How do I get the electron density at one point in the lone-pair region of H₂O from quantum Monte Carlo, without bins?

Question

I want the electron density ρ at one point r in the lone-pair region of a molecule of the process gas H₂O. I have M = 10⁶ independent configurations drawn from Ψ², as in variational Monte Carlo. The density is the mean of a sum of delta functions, and the probability that a sampled electron lands on r is zero. If I count electrons in a ball around r, a large ball biases the result and a small ball makes it noisy. Can the ball be avoided?

To have something that can be worked by hand, I keep one lone pair and model it as two electrons in a spin singlet, with the spatial wave function Ψ = φ(r₁)φ(r₂). I put the origin at the centre of the orbital and define the normalised Gaussian

g(x) = (2πσ²)^(−3/2) exp(−|x|²/2σ²),

with an assumed width σ = 0.4 Å. I have two model orbitals.

Model A is a nodeless lobe, φ = √g. Its centre is displaced from the oxygen nucleus along the lone-pair direction, which is the z axis.

Model B is a p orbital, φ = (z/σ)√g. It is centred on the oxygen nucleus, with the z axis perpendicular to the plane of the molecule.

In both models the probe point r lies on the z axis at the distance a = 0.5 Å from the origin.

(a) Which estimators give ρ(r) without a bin, and when does their error fall as M^(−1/2)?

(b) What are the density and its standard error in model A, and how many configurations give a relative error of 0.1 %?

(c) How does the best small counting ball compare, at this point and at a point farther out, a′ = 1.4 Å?

(d) What changes in model B?

Answer

The ball can be avoided. Two integrations by parts replace the delta function by a kernel 1/distance, whose square is integrable near the probe point in three dimensions. The error then falls as M^(−1/2), provided that the wave function brings in no strong singularity of its own. Model A meets this condition. Model B violates it at the nodal plane, and a change of the sampling density repairs that. All numbers below belong to these two models.

1. Two estimators without a bin

Take N electrons with a real, normalised wave function Ψ. Write P = Ψ², and let ⟨…⟩ be the average over P. The density is a number density, so it integrates to N:

ρ(r) = ⟨Σᵢ δ³(rᵢ − r)⟩.   (1)

Let dᵢ = rᵢ − r be the vector from the probe point to electron i, and let sᵢ = |dᵢ|. I assume that P is continuous with a bounded gradient, that P and its gradient decay at least exponentially at large distance, and that the zeros of P fill no volume. I also assume that ∇ᵢ²P is an ordinary function and that |∇ᵢ²P|/sᵢ is integrable.

The Green function of the Laplacian satisfies

δ³(rᵢ − r) = −(1/4π) ∇ᵢ²(1/sᵢ),   with   ∇ᵢ(1/sᵢ) = −dᵢ/sᵢ³.

Insert this in (1) and integrate by parts once. The surface term at infinity vanishes, and with integrals over all electron coordinates,

ρ(r) = (1/4π) Σᵢ ∫ ∇ᵢP · ∇ᵢ(1/sᵢ) = −(1/4π) Σᵢ ∫ ∇ᵢP · dᵢ/sᵢ³.

Since ∇ᵢP = 2P ∇ᵢΨ/Ψ, this is an average over P. It gives the gradient form,

ρ(r) = ⟨E₁⟩,   E₁ = −(1/2π) Σᵢ (∇ᵢΨ/Ψ) · dᵢ/sᵢ³.   (2)

Now move the remaining derivative from 1/sᵢ onto P. To do so, cut out a sphere of radius ε around the probe point. Its surface term is bounded by the area 4πε² times max|∇ᵢP|/ε, which tends to zero with ε. What remains is −(1/4π) Σᵢ ∫ (∇ᵢ²P)/sᵢ, and this gives the Laplacian form,

ρ(r) = ⟨E₂⟩,   E₂ = −(1/4π) Σᵢ Lᵢ/sᵢ,   (3)

Lᵢ = (∇ᵢ²Ψ²)/Ψ² = 2 ∇ᵢ²Ψ/Ψ + 2 |∇ᵢΨ/Ψ|².

Both E₁ and E₂ have the dimension length⁻³, and neither depends on the normalisation of Ψ. Their sample means are unbiased, and each electron of each configuration contributes, wherever it is.

2. Which of them has a finite variance

If an estimator E has a finite variance, the mean of M independent values has the standard error √(Var E/M). Suppose instead that its tails obey Prob(±E > Y) ≈ c± Y^(−ν) at large Y, with 1 < ν < 2 and c₊ + c₋ > 0. Then the mean exists but the variance is infinite, and by the generalised central limit theorem the error scales as M^(1/ν − 1).

Take the gradient form in model A, where ∇ᵢΨ/Ψ = −rᵢ/2σ². One electron contributes rᵢ·dᵢ/(4πσ²sᵢ³) to E₁. At a small distance s from the probe point this becomes

a cos θ/(4πσ²s²),

where θ is the angle between dᵢ and the z axis. Square it, weight it with g(r) s² ds dΩ, and integrate over s > ε. With ∫cos²θ dΩ = 4π/3, the leading term as ε → 0 is

g(r) a²/(12πσ⁴ε).

This diverges for any a ≠ 0. To find the tail, note that the contribution exceeds Y in magnitude where s² < a|cos θ|/(4πσ²Y). The volume of that region times g(r) is the probability

(8π/15) g(r) [a/(4πσ²Y)]^(3/2).

The sum of two independent contributions has the same exponent. So ν = 3/2, and the error of the gradient form falls as M^(−1/3).

For the Laplacian form, define Λᵢ(rᵢ) as the integral of (∇ᵢ²P)²/P over all electrons other than i. The square of a sum of N terms is at most N times the sum of their squares, so

⟨E₂²⟩ ≤ (N/16π²) Σᵢ ∫ Λᵢ(rᵢ) d³rᵢ/sᵢ².   (4)

Near the probe point the volume element sᵢ² dsᵢ dΩ cancels the factor 1/sᵢ², and away from it that factor is bounded. This answers (a):

If each Λᵢ is integrable, and bounded near the probe point, then E₂ has a finite variance and its error falls as M^(−1/2).

The condition restricts where the probe point may lie. At a nuclear cusp, Ψ ∝ 1 − γs + …, where s is now the distance from the nucleus and γ is a constant. From ∇²s = 2/s it follows that Lᵢ ≈ −4γ/s, so Λᵢ ∝ 1/s² is integrable but unbounded. A cusp away from the probe point is therefore compatible with the condition. A probe point on the cusp gives E₂ ∝ 1/s² and an infinite variance. The condition also restricts nodes, which section 5 treats.

3. The nodeless lobe in numbers

For one electron introduce the scaled position u = rᵢ/σ, its z component ξ, and the scaled distance t = sᵢ/σ from the probe point. The scaled probe distance is b = a/σ = 1.25. Let ⟨…⟩₀ be the average of one electron over g.

Differentiating the Gaussian twice gives ∇²g = g (u² − 3)/σ². In model A, therefore, Λᵢ = g (u² − 3)²/σ⁴, which is bounded and integrable. Each electron contributes to E₂ the term

e = (3 − u²)/(4πσ³t).   (5)

The moments of e are averages of the form ⟨Q/t⟩₀ and ⟨Q/t²⟩₀, with Q a polynomial in the components of u. They reduce to single integrals through

1/t = (2π)^(−1/2) ∫₀^∞ λ^(−1/2) exp(−λt²/2) dλ,

1/t² = (1/2) ∫₀^∞ exp(−λt²/2) dλ.

Set v = 1/(1 + λ) and m = (1 − v)b, and let u⊥ be the part of u perpendicular to the z axis. Completing the square gives

u² + λt² = [u⊥² + (ξ − m)²]/v + b²(1 − v).

The weight g times exp(−λt²/2) is thus v^(3/2) exp[−b²(1 − v)/2] times a normalised Gaussian, centred at ξ = m, with variance v in each component of u. Write [Q] for the mean of Q over that Gaussian. Substituting v = 1 − y² in the first integral and v = y² in the second gives

⟨Q/t⟩₀ = √(2/π) ∫₀¹ exp(−b²y²/2) [Q] dy,   with v = 1 − y²,   (6)

⟨Q/t²⟩₀ = ∫₀¹ exp[−b²(1 − y²)/2] [Q] dy,   with v = y².   (7)

The mean of (5) checks the sign and the factor in (3). Since [u²] = m² + 3v, the polynomial in (6) is [3 − u²] = 3y² − b²y⁴. The integrand is then the derivative of y³ exp(−b²y²/2), so

⟨e⟩₀ = √(2/π) exp(−b²/2)/(4πσ³) = g(r).

Two electrons give

ρ(r) = 2g(r) = 2 × 0.4542 Å⁻³ = 0.9084 Å⁻³.

For the second moment, the variance of u² over the shifted Gaussian is 6v² + 4m²v. Hence

[(3 − u²)²] = (3 − 3v − m²)² + 6v² + 4m²v.

Inserting this in (7) and integrating numerically gives

J = ⟨(3 − u²)²/t²⟩₀ = 2.075.

The two electrons are independent, so their variances add:

Var E₂ = 2 [J/(4πσ³)² − g(r)²].   (8)

With 4πσ³ = 0.8042 Å³ this is 6.00 Å⁻⁶, a standard deviation of 2.45 Å⁻³ per configuration. Your M configurations give the standard error

√(Var E₂/M) = 0.00245 Å⁻³,

which is 0.270 % of the density. Dividing (8) by ρ² gives the relative variance

C = (π/4) J exp(b²) − 1/2 = 7.28.   (9)

A relative error δ requires C/δ² configurations. For δ = 0.1 % that is 7.3 × 10⁶ configurations, which completes (b).

4. Comparison with the best small counting ball

Count the electrons in a ball of radius h = ησ around r and divide by its volume V = 4πh³/3. The average of g over a sphere of scaled radius t around r is g(r) exp(−t²/2) sinh(bt)/(bt). The mean density in the ball is therefore Sρ(r), with

S = (3/η³) ∫₀^η t² exp(−t²/2) [sinh(bt)/(bt)] dt.

Each electron is inside with probability q = S V g(r). The count is binomial, with variance 2q(1 − q). Adding the squared bias to the variance of the mean gives the relative mean square error

Δ² = (S − 1)² + S(1 − q)/(ρVM).   (10)

For a small ball, exp(−t²/2) sinh(bt)/(bt) = 1 + (b² − 3)t²/6 + …, and the mean of t² over the ball is 3η²/5. To leading order in η in each of the two terms,

Δ² ≈ (b² − 3)²η⁴/100 + 3/(4πρσ³η³M).

For b² ≠ 3 this has a minimum where the second term is 4/3 of the first:

η⁷ = 225/[4πρσ³(b² − 3)²M],   Δ ≈ √(7/3) |b² − 3| η²/10.   (11)

Among small balls, the best radius thus shrinks as M^(−1/7), and the error falls as M^(−2/7). This is slower than the M^(−1/3) of the gradient form and the M^(−1/2) of the Laplacian form.

With your data, (11) gives η = 0.284, that is h = 0.114 Å, and Δ ≈ 1.77 %. The unexpanded expression (10) gives 1.76 % at the same radius. That is 6.5 times the error of the Laplacian form with the same configurations. To reach 0.1 %, with the radius readjusted according to (11), the ball needs M(Δ/δ)^(7/2) = 2.3 × 10¹⁰ configurations. This is 3200 times as many as the Laplacian form needs.

At the farther point, b = a′/σ = 3.50. The density there is 0.00434 Å⁻³, and (7) gives J = 0.674. By (8) the standard deviation per configuration is still 1.44 Å⁻³, so it has fallen by a much smaller factor than the density. The relative error of the Laplacian form is now 33 %.

For the small ball at that point, (11) gives h = 0.143 Å, and (10) then gives an error of 19 %. So at your M the Laplacian form has the smaller error at a, and the small ball has the smaller error at a′. Because the exponents differ, the Laplacian form overtakes the small ball of (11) at a′ too when M is large enough.

The crossing of the two curves for a′ = 1.4 Å marks where this happens, while at a = 0.5 Å the Laplacian form stays below the ball over the whole range shown. The curves give the relative error in model A against M for σ = 0.4 Å, with the ball's error taken from (10) and its radius readjusted by (11) at each M. On the logarithmic axes the Laplacian form has the slope −1/2 at both points, and the ball approaches the shallower slope −2/7.

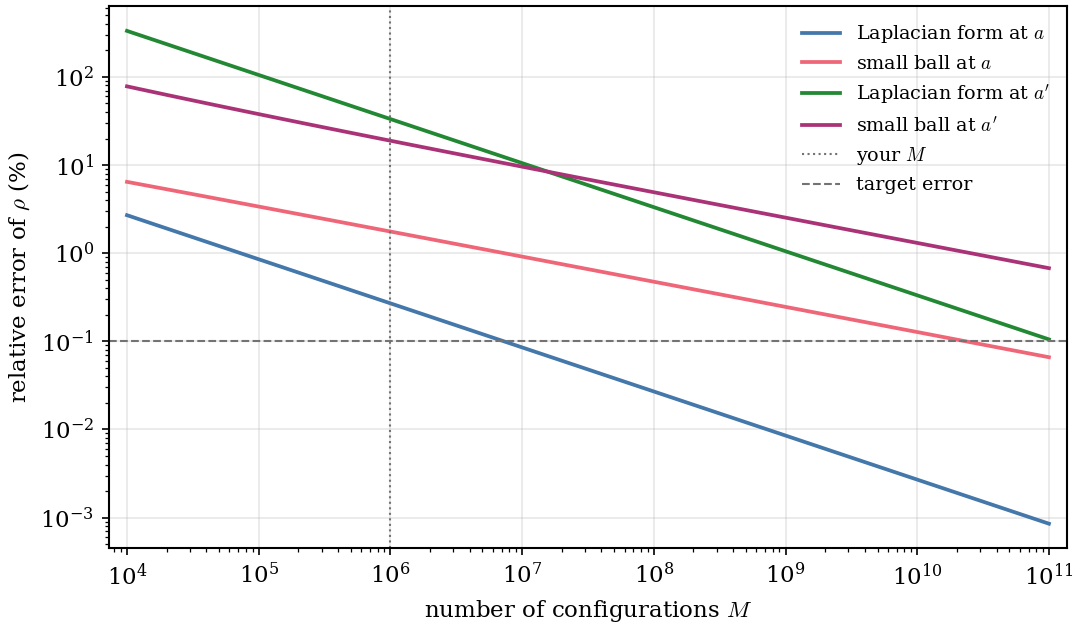

5. The p orbital and its node

In model B, φ² = ξ²g. The product rule gives

∇²(φ²) = gT/σ²,   T = 2 − 7ξ² + ξ²u².

Each electron now contributes −T/(4πσ³ξ²t) to E₂. On the nodal plane T = 2, so the contribution diverges as 1/ξ², while the sampling weight vanishes as ξ². The mean stays finite and (3) still holds. The second moment, however, contains

∫ ξ² (2/ξ²)² dξ = ∫ 4 dξ/ξ²,

which diverges at ξ = 0. The contribution exceeds Y in magnitude within a layer of thickness proportional to Y^(−1/2). With the weight ξ², that layer has a probability proportional to Y^(−3/2). So ν = 3/2 again, and the error falls as M^(−1/3), although the probe point is away from the node.

The same happens at any node on which the gradient of Ψ is nonzero. Let ℓ be the distance from the nodal surface in the space of all 3N coordinates, and let nᵢ be the three components of its unit normal that belong to electron i. Then Ψ ∝ ℓ near the surface, Lᵢ ≈ 2|nᵢ|²/ℓ², and

E₂ ≈ −(1/2πℓ²) Σᵢ |nᵢ|²/sᵢ.

All terms have the same sign, so they cannot cancel. A real wave function for all ten electrons of H₂O changes sign when two electrons of equal spin are exchanged. It therefore has nodes, and wherever they are of this kind they make the variance of E₂ infinite.

The divergence comes from dividing by P. To remove it, draw the configurations from a positive guiding density W, and define

X = −(1/4π) Σᵢ (∇ᵢ²P)/(W sᵢ),   w = P/W.

In an average over W the factor W cancels, so (3) becomes

ρ(r) = (mean of X)/(mean of w).   (12)

The normalisations of P and W drop out of this ratio. The argument that led to (4) applies to X, with (∇ᵢ²P)²/W in place of (∇ᵢ²P)²/P in the definition of Λᵢ. If the new Λᵢ meet the condition of section 2 and P²/W is integrable, both X and w have finite variances.

The ratio of the two sample means differs from ρ by the sample mean of X − ρw divided by the sample mean of w. For normalised P and W the denominator tends to 1. By the central limit theorem, the standard error at large M is then √(Var(X − ρw)/M).

For model B choose W = g(r₁)g(r₂). Then P²/W and the new Λᵢ are polynomials times Gaussians, so the conditions hold. With χ = −T/(4πσ³t),

X = χ₁ξ₂² + χ₂ξ₁²,   w = ξ₁²ξ₂².

To use (6) and (7), write T = 2 + ξ⁴ + (u⊥² − 7)ξ². Over the shifted Gaussian, ξ and u⊥ are independent, with [u⊥²] = 2v and [u⊥⁴] = 8v². The moments μₙ = [ξⁿ] are

μ₂ = m² + v,
μ₄ = m⁴ + 6m²v + 3v²,
μ₆ = m⁶ + 15m⁴v + 45m²v² + 15v³,
μ₈ = m⁸ + 28m⁶v + 210m⁴v² + 420m²v³ + 105v⁴.

Multiplying out gives

[T] = 2 + (2v − 7)μ₂ + μ₄,
[Tξ²] = 2μ₂ + (2v − 7)μ₄ + μ₆,
[T²] = 4 + 4(2v − 7)μ₂ + (8v² − 28v + 53)μ₄ + 2(2v − 7)μ₆ + μ₈.

With Q = T, the integrand of (6) is the derivative of (y⁵ − y³ − b²y⁷) exp(−b²y²/2). It follows that ⟨χ⟩₀ = b²g(r), which is φ² at the probe point. Call this value f. Since ⟨ξ²⟩₀ = 1, equation (12) gives

ρ(r) = 2f = 1.419 Å⁻³.

For the error, set ζ = χ − fξ². Then X − ρw = ζ₁ξ₂² + ζ₂ξ₁², which has zero mean. The electrons are independent under W and ⟨ξ⁴⟩₀ = 3, so

Var(X − ρw) = 6⟨ζ²⟩₀ + 2⟨ζξ²⟩₀².

Numerical integration of (7) and (6) gives the two pure numbers that are needed:

α = ⟨χ²⟩₀/f² = ⟨T²/t²⟩₀/(4πσ³f)² = 45.86,

β = ⟨χξ²⟩₀/f = −⟨Tξ²/t⟩₀/(4πσ³f) = 1.336.

In terms of them, ⟨ζ²⟩₀ = f²(α − 2β + 3) and ⟨ζξ²⟩₀ = f(β − 3). The relative variance is

Var(X − ρw)/ρ² = (3α + β² − 12β + 18)/2 = 70.7.   (13)

With M = 10⁶ configurations drawn from W, the density in model B has the standard error 0.0119 Å⁻³, or 0.841 %. This error falls as M^(−1/2), and it reaches 0.1 % at 7.1 × 10⁷ configurations.